# Film stress from the bow of a coated micromirror

## Problem

A circular silicon (001) mirror, 3 mm in diameter and 50 µm thick, carries 100 nm of aluminium on one face. It was flat before coating and is held without forces or moments. Its centre-to-edge sag $s$, positive when the coated face is concave, is read at four uniform temperatures. The readings are made for this exercise and rounded to whole nanometres.

| $T$ (K) | $s$ (nm) |
|---|---|
| 293 | 151 |
| 303 | 115 |
| 313 | 83 |
| 323 | 47 |

The standard errors are $u_s=$ 1.5 nm per reading, $u_h=$ 0.5 µm for the plate thickness $h$ and $u_f=$ 2 nm for the film thickness $h_f$. They are independent. All other inputs count as exact.

Find the film stress $\sigma_0$ at $T_0=$ 293 K and the film's biaxial modulus $M_f$.

## Model

Premises: linear elasticity, $h_f\ll h$, $s\ll h$, and constant moduli, expansion coefficients and dimensions. Tensile stress is positive. We keep the leading order in $h_f/h$.

With $z$ measured from the midplane towards the film, the plate strain is $\varepsilon_0-\kappa z$ and its stress is $M(\varepsilon_0-\kappa z)$. Zero net force gives $\varepsilon_0=-\sigma h_f/(Mh)$. Zero net moment gives

$$-\frac{M\kappa h^3}{12}+\frac{\sigma h_f h}{2}=0,\qquad \kappa=\frac{6\sigma h_f}{Mh^2}.$$

The sag is $s=\kappa D^2/8$, so

$$s=G\sigma,\qquad G=\frac{3h_fD^2}{4Mh^2}.$$

For a (001) plate with no normal stress, $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$. Compiled values (Oses 2018) give $M=$ 180 GPa.

The film must follow the plate as it warms, hence

$$\sigma(T)=\sigma_0-M_f\,\Delta\alpha\,(T-T_0),\qquad \Delta\alpha=\alpha_{\rm Al}-\alpha_{\rm Si}.$$

We take the bulk expansion coefficients for both layers. Compiled values at 293 K (Kaye and Laby Online) give $\Delta\alpha=$ 20.5 ppm/K.

## Inference

The sag is therefore a straight line, $s=a+b(T-T_0)$, with

$$\sigma_0=\frac{a}{G},\qquad M_f=-\frac{b}{G\,\Delta\alpha}.$$

Let $x_i=T_i-\bar T$ and $S=\sum x_i^2$. Least squares gives

$$b=\frac{\sum x_is_i}{S},\qquad a=\bar s-b(\bar T-T_0).$$

The data yield $a=$ 150.6 nm and $b=$ −3.44 nm/K. Every residual is smaller than $u_s$.

## Errors

Since $\sum x_i=0$, the errors of $\bar s$ and $b$ are uncorrelated. With $n=4$ readings,

$$u_b^2=\frac{u_s^2}{S},\qquad u_a^2=u_s^2\left[\frac1n+\frac{(\bar T-T_0)^2}{S}\right].$$

Both results scale as $1/G\propto h^2/h_f$. To first order,

$$\left(\frac{u_{\sigma_0}}{\sigma_0}\right)^2=\left(\frac{u_a}{a}\right)^2+\left(\frac{2u_h}{h}\right)^2+\left(\frac{u_f}{h_f}\right)^2.$$

For $M_f$, replace $u_a/a$ by $u_b/b$.

**Result**

- $\sigma_0=$ 101 ± 3 MPa, tensile
- $M_f=$ 112 ± 4 GPa

In both, the combined thickness error exceeds the reading error.

## What the thickness errors leave untouched

The model mirror is flat where $\sigma=0$, at $T_{\rm flat}=\bar T-\bar s/b$. Here $G$ has cancelled, and with it the thickness errors:

$$u_{T_{\rm flat}}^2=\frac{u_s^2}{b^2}\left[\frac1n+\frac{(T_{\rm flat}-\bar T)^2}{S}\right].$$

If the line continues beyond the last reading, $T_{\rm flat}=$ 336.8 ± 0.6 K.

Temperature $T$ is varied in the plot of the sag $s$, which shows the four readings and the fitted line for the mirror with $D=$ 3 mm, $h=$ 50 µm and $h_f=$ 100 nm. The readings lie close to the line, and its continuation reaches zero sag at $T_{\rm flat}$, 13.8 K above the last reading.

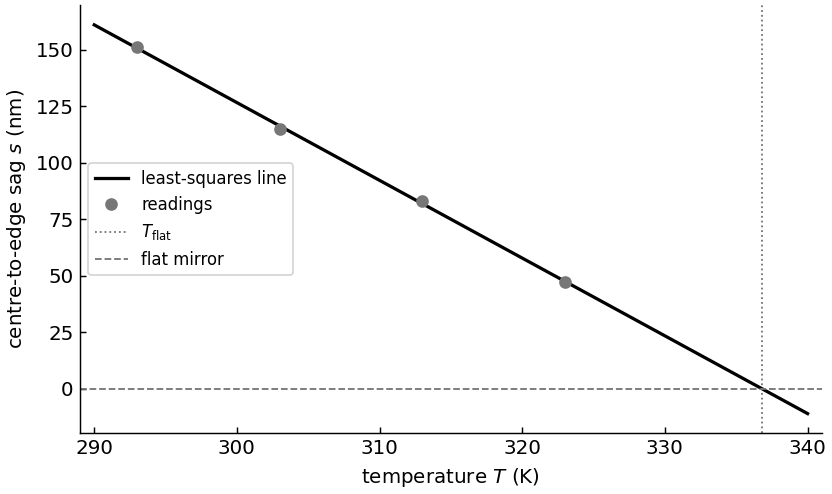

